Dear Ines,

A prescribed threshold shift in a prescribed time sets a floor under the peak tunnel-oxide field, whatever waveform you put on the control gate. Here is the argument as a worked problem.

PROBLEM

An initially uncharged floating-gate NAND cell must gain a threshold shift ΔV = 3 V in T = 100 µs. Find
(a) the lowest possible peak field,
(b) a gate waveform that attains it,
(c) the peak field if a rectangular gate pulse does the same job.

The model cell has these assumed parameters:
oxide thickness d = 7 nm
relative permittivity ε = 3.9
gate coupling α = C₁/(C₁ + C₂) = 0.6
tunnel law J = A E² exp(−B/E) for E > 0, with J ≤ 0 for E ≤ 0
A = 10⁻⁶ A/V², B = 25 V/nm

C₁ (control gate to floating gate) and C₂ = εε₀/d (floating gate to channel) are capacitances per tunnel-oxide area, the same in programming and reading. The channel is grounded, the whole floating-gate potential U drops across the oxide, and charge passes through the tunnel oxide alone. E = U/d is positive when it drives electrons onto the floating gate. The stored charge density is −q(t), so J = dq/dt.

SOLUTION

Charge needed. The balance C₁(U − V) + C₂U = −q, with gate voltage V, gives

U = αV − q/(C₁ + C₂).

The cell reaches threshold at a fixed U, so a final charge Q shifts the threshold by ΔV = Q/C₁. With C₁ = αC₂/(1 − α) = 7.40 × 10⁻⁷ F/cm²,

Q = C₁ΔV = 2.22 × 10⁻⁶ C/cm²
Q/T = 0.0222 A/cm².

(a) Let Eₚ be the peak field. For E > 0, dJ/dE = A(2E + B) exp(−B/E) > 0, so J(E(t)) ≤ J(Eₚ) throughout and

Q = ∫₀ᵀ J dt ≤ T J(Eₚ).

Hence Eₚ ≥ E*, where J(E*) = Q/T. Setting x = B/(2E*) turns this condition into x exp(x) = (B/2)√(AT/Q). With W the principal Lambert function,

E* = B / {2 W[(B/2)√(AT/Q)]} = 1.11 V/nm.

If Eₚ = E*, the current never exceeds its own mean Q/T, so it must equal Q/T at almost every instant. Equality therefore demands constant current.

(b) Constant E means constant U, so α dV/dt = J/(C₁ + C₂), or

dV/dt = Q/(C₁T) = ΔV/T = 0.0300 V/µs.

The ramp must start at the right field: at t = 0 the gate steps to V₀ = E*d/α = 13.0 V. It then rises linearly to V₀ + ΔV = 16.0 V at T, when the pulse ends.

(c) At constant V, the field falls as charge arrives: (C₁ + C₂)d dE/dt = −J. Its total drop is δ = αΔV/d = 0.257 V/nm. Separating variables and integrating from the initial field E₀ to E₀ − δ gives

exp[B/(E₀ − δ)] − exp(B/E₀) = ABT/[(C₁ + C₂)d].

The numerical root is E₀ = 1.29 V/nm. For the same charge and time, the pre-biased ramp thus lowers the peak field by 0.181 V/nm in this model cell.

The plot below shows the oxide field during the pulse for both waveforms, with the same ΔV = 3 V, T = 100 µs and cell parameters. The rectangular pulse starts well above E*, but its field falls steeply at first and spends most of the pulse below E*, while the ramp holds the field at E* throughout.

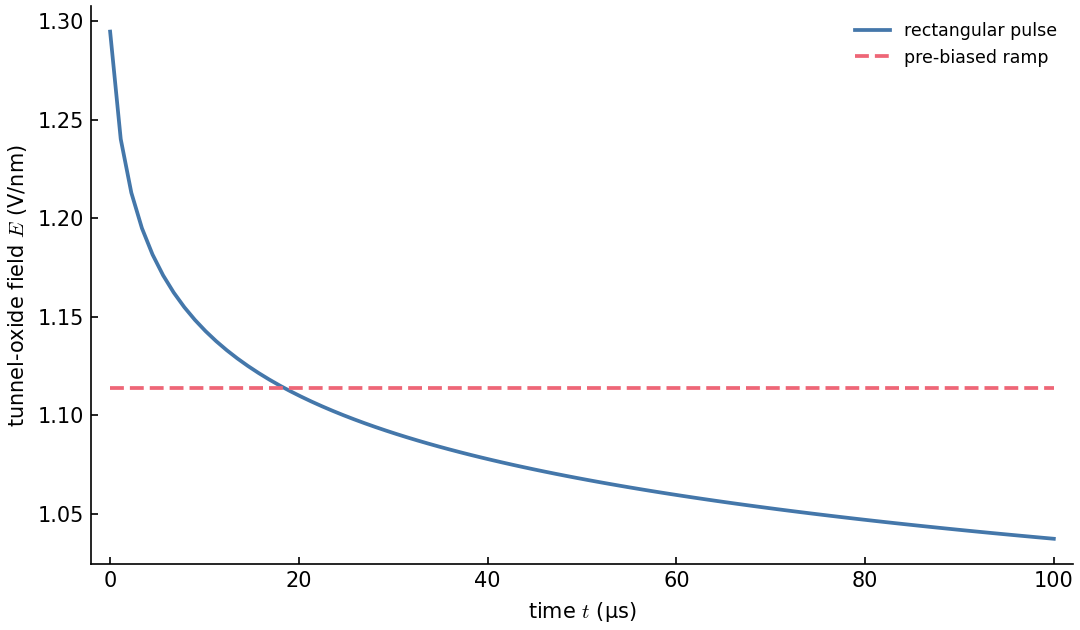

Yours,
Jonas